\section*{Chlorine $p$ populations from quadrupole coupling constants}

\subsection*{Problem}

Two model molecules, A for CH$_3$Cl and B for CF$_3$Cl, have their C--Cl bond along a threefold axis $z$. All data are assumed parameters, so the results describe the models. The chlorine nucleus has quadrupole moment $Q=-8.0 \times 10^{-30}\,\mathrm{m^2}$, and its valence $p$ orbitals have $\langle r^{-3}\rangle=7.3\,a_0^{-3}$, with $a_0$ the Bohr radius. The coupling constants $\chi_{zz}$ are $-75$ MHz in A and $-80$ MHz in B.

(a) Relate the coupling constants to the populations $n_x,n_y,n_z$ of these orbitals.

(b) Find the ionic character of each bond for unhybridised chlorine with full $p_x$ and $p_y$ lone pairs.

(c) Reinterpret the coupling constant of B if each lone pair has lost an assumed $\delta=0.02$ electrons. Find $\chi_{xx}-\chi_{yy}$ for this case, and for a variant of lower symmetry in which $p_x$ alone loses $\delta$.

\subsection*{Solution}

\paragraph{Conventions and premises.}
Let $e>0$ and $\chi_{\alpha\alpha}=eQq_{\alpha\alpha}/h$, where $q_{\alpha\alpha}$ is a diagonal element of the traceless tensor of second derivatives of the electrostatic potential at the nucleus. We attribute this gradient to the chlorine valence $p$ electrons alone, treating the core and $s$ shells as spherical. The three $p$ orbitals share one radial function, the same in both molecules, and their density matrix is diagonal in $x,y,z$.

\paragraph{(a)}
An electron at $\mathbf r$ produces the potential $-e/(4\pi\varepsilon_0|\mathbf R-\mathbf r|)$ at $\mathbf R$. Differentiating twice along $z$ at the nucleus, $\mathbf R=0$, and averaging over the orbital gives
\begin{equation}
q_{zz}=-\frac{e}{4\pi\varepsilon_0}\langle r^{-3}\rangle\langle 3u^2-1\rangle,\qquad u=\cos\theta .
\end{equation}
The angular densities are $3u^2/4\pi$ for $p_z$ and $3(1-u^2)\cos^2\phi/4\pi$ for $p_x$. After integration over $\phi$,
\begin{equation}
\langle 3u^2-1\rangle_{p_z}=\frac32\int_{-1}^{1}u^2(3u^2-1)\,du=\frac45,
\end{equation}
\begin{equation}
\langle 3u^2-1\rangle_{p_x}=\frac34\int_{-1}^{1}(1-u^2)(3u^2-1)\,du=-\frac25,
\end{equation}
and $p_y$ gives the same as $p_x$. One $p_z$ electron therefore produces
\begin{equation}
q_0=-\frac45\,\frac{e\langle r^{-3}\rangle}{4\pi\varepsilon_0}
=-\frac45\,(7.3)\,(9.717 \times 10^{21}\,\mathrm{V\,m^{-2}})
=-5.675 \times 10^{22}\,\mathrm{V\,m^{-2}},
\end{equation}
with the coupling constant
\begin{equation}
\begin{split}
\chi_0=\frac{eQq_0}{h}
&=\frac{(1.602 \times 10^{-19}\,\mathrm C)(-8.0 \times 10^{-30}\,\mathrm{m^2})(-5.675 \times 10^{22}\,\mathrm{V\,m^{-2}})}{6.626 \times 10^{-34}\,\mathrm{J\,s}}\\
&=109.8\,\mathrm{MHz}.
\end{split}
\end{equation}
Each $p_x$ or $p_y$ electron contributes $-\chi_0/2$ to $\chi_{zz}$. Summing over the populations gives the Townes--Dailey relation
\begin{equation}\label{eq:td}
\chi_{zz}=\chi_0\left[n_z-\tfrac12(n_x+n_y)\right].
\end{equation}
Cyclic permutation of the axes gives $\chi_{xx}$ and $\chi_{yy}$, whose difference is
\begin{equation}\label{eq:asym}
\chi_{xx}-\chi_{yy}=\tfrac32\chi_0(n_x-n_y).
\end{equation}

\paragraph{(b)}
Place two electrons in the bond orbital $a\,p_z+b\,\varphi_{\mathrm C}$, where $\varphi_{\mathrm C}$ is a carbon orbital and $a,b$ are real. With overlap set to zero, $a^2+b^2=1$. Define the ionic character as $i=a^2-b^2$, positive for polarisation towards chlorine. Then $n_z=2a^2=1+i$, and with $n_x=n_y=2$, Eq.~\eqref{eq:td} becomes $\chi_{zz}=-\chi_0(1-i)$. Since $i\le1$,
\begin{equation}
i=1-\left|\frac{\chi_{zz}}{\chi_0}\right|.
\end{equation}
For the two models,
\begin{equation}
i_{\mathrm A}=1-\frac{75\,\mathrm{MHz}}{109.8\,\mathrm{MHz}}=0.317,\qquad
i_{\mathrm B}=1-\frac{80\,\mathrm{MHz}}{109.8\,\mathrm{MHz}}=0.271.
\end{equation}
The $p_z$ populations are $1.317$ in A and $1.271$ in B: the bond with the larger $|\chi_{zz}|$ is the less ionic.

\paragraph{(c)}
With $n_x=n_y=2-\delta$, Eq.~\eqref{eq:td} gives $\chi_{zz}=-\chi_0(1-i-\delta)$, so the same coupling constant now implies
\begin{equation}
i=i_{\mathrm B}-\delta=0.251.
\end{equation}
Equation~\eqref{eq:asym} gives $\chi_{xx}-\chi_{yy}=0$ for any such equal loss. The coupling tensor thus fixes the sum $i+\delta$ without separating its terms.

The ionic character $i$ is plotted against $\chi_{zz}$ at fixed $\chi_0=109.8$ MHz, for full lone pairs and for a loss of $\delta=0.02$ electrons from each, with the coupling constants of A and B marked. Both lines fall with the same slope as $|\chi_{zz}|$ grows, and the loss lowers $i$ by $\delta$ throughout. The single coupling constant of B therefore meets one line at $i=0.271$ and the other at $i=0.251$.

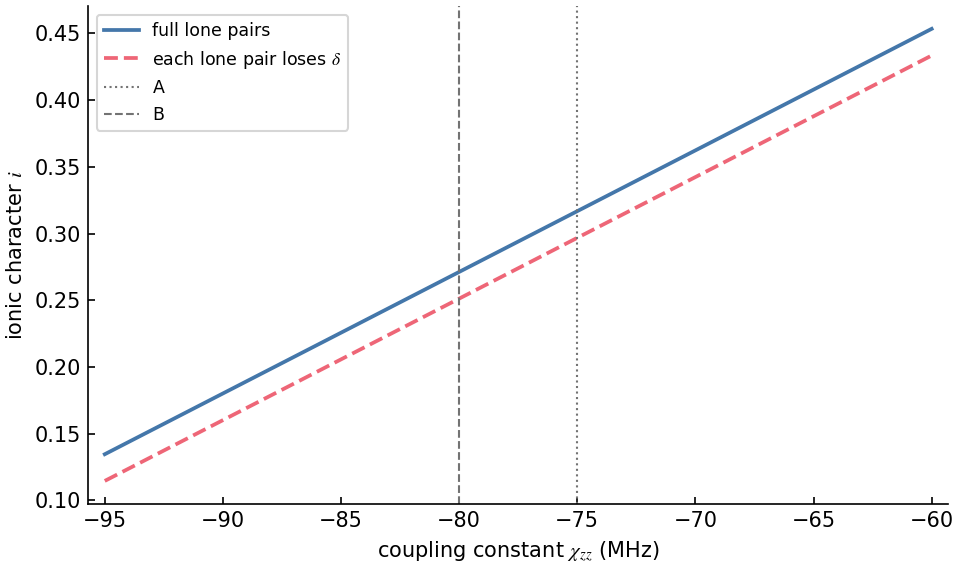

If $p_x$ alone loses $\delta$, then $n_x-n_y=-\delta$ and
\begin{equation}
\chi_{xx}-\chi_{yy}=-\tfrac32\,(109.8\,\mathrm{MHz})(0.02)=-3.29\,\mathrm{MHz}.
\end{equation}